# Which edge belongs to which $k$?

A model chain has two orbitals per cell, joined by alternating hoppings. Its tight-binding bands are

$$E_\pm(k)=2t'\cos k\pm\sqrt{A+B\cos k},$$

where $k$ is the phase per cell and $t'$ is the hopping between like orbitals in adjacent cells. The constants $A$ and $B$ are the same for both sets of curves. You are not told the sign of $B$.

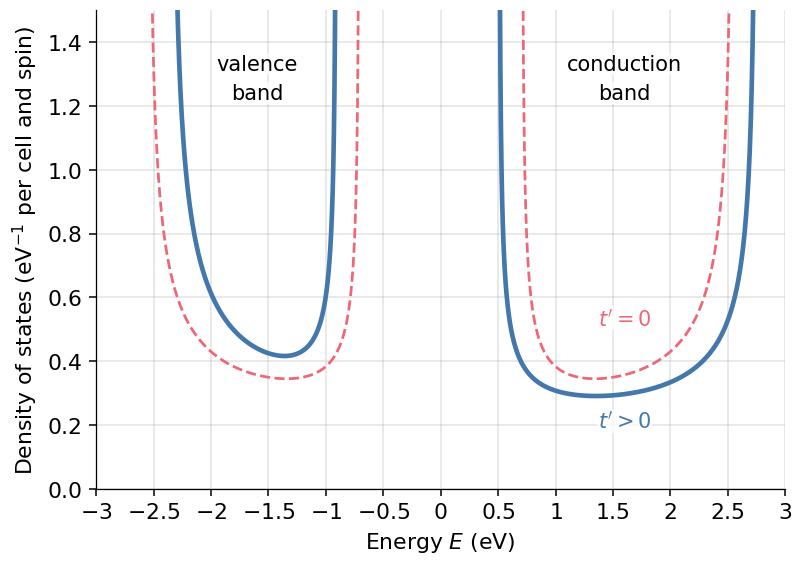

**Task.** Assign $k=0$ or $k=\pi$ to each of the four solid band edges. Then estimate the branch-point energy $E_b$: the energy in the gap at which evanescent states pass from mainly valence to mainly conduction character.

## Line of reasoning

**Identify the edges.** In one dimension, the density of states diverges where a band is flat. Both bands are even in $k$, so they are always flat at $k=0$ and $k=\pi$. Each band shows only two divergences, one at each end, so these two points account for all of them.

Now follow each edge from dashed to solid. Turning on $t'>0$ moves a $k=0$ state up by $2t'$ and a $k=\pi$ state down by the same amount. The directions of the four displacements therefore label the edges: the outermost pair belongs to $k=0$, the pair facing the gap to $k=\pi$. Hence $B>0$.

**Extract the constants.** Read the common size of the displacement near the gap, where the curves are steepest, and call it $\delta=2t'$.

The dashed conduction edges, at about 0.7 and 2.5 eV, give $A-B\approx0.7^2$ and $A+B\approx2.5^2$ in eV². Thus

$$\frac{A}{B}\approx\frac{6.25+0.49}{6.25-0.49}\approx1.17.$$

The outer divergence lies slightly beyond the point where the curve leaves the frame, but using 2.55 eV instead changes this ratio only to 1.16.

**Continue into the gap.** The gap edges are at $k=\pi$, so a decaying state has $k=\pi+i\kappa$, and $\cos k=-\cosh\kappa$. Its energy is

$$E=-\delta\cosh\kappa\pm\sqrt{A-B\cosh\kappa}.$$

The two signs start from the two gap edges at $\kappa=0$ and meet where the root vanishes, at $\cosh\kappa=A/B$. This is the branch point:

$$E_b=-\delta\,\frac{A}{B}\approx-1.17\,\delta.$$

Insert your reading of $\delta$. **The result should be close to $-0.23$ eV.**

Compare this with the middle of the solid gap, which lies at $-\delta$. The branch point is lower by about a sixth of $\delta$. At the gap edges, the like-orbital hopping contributes $-\delta$; for a decaying state, it contributes $-\delta\cosh\kappa$, which is larger in magnitude. The gap keeps its width when $t'$ is turned on, yet its branch point moves farther than its edges do.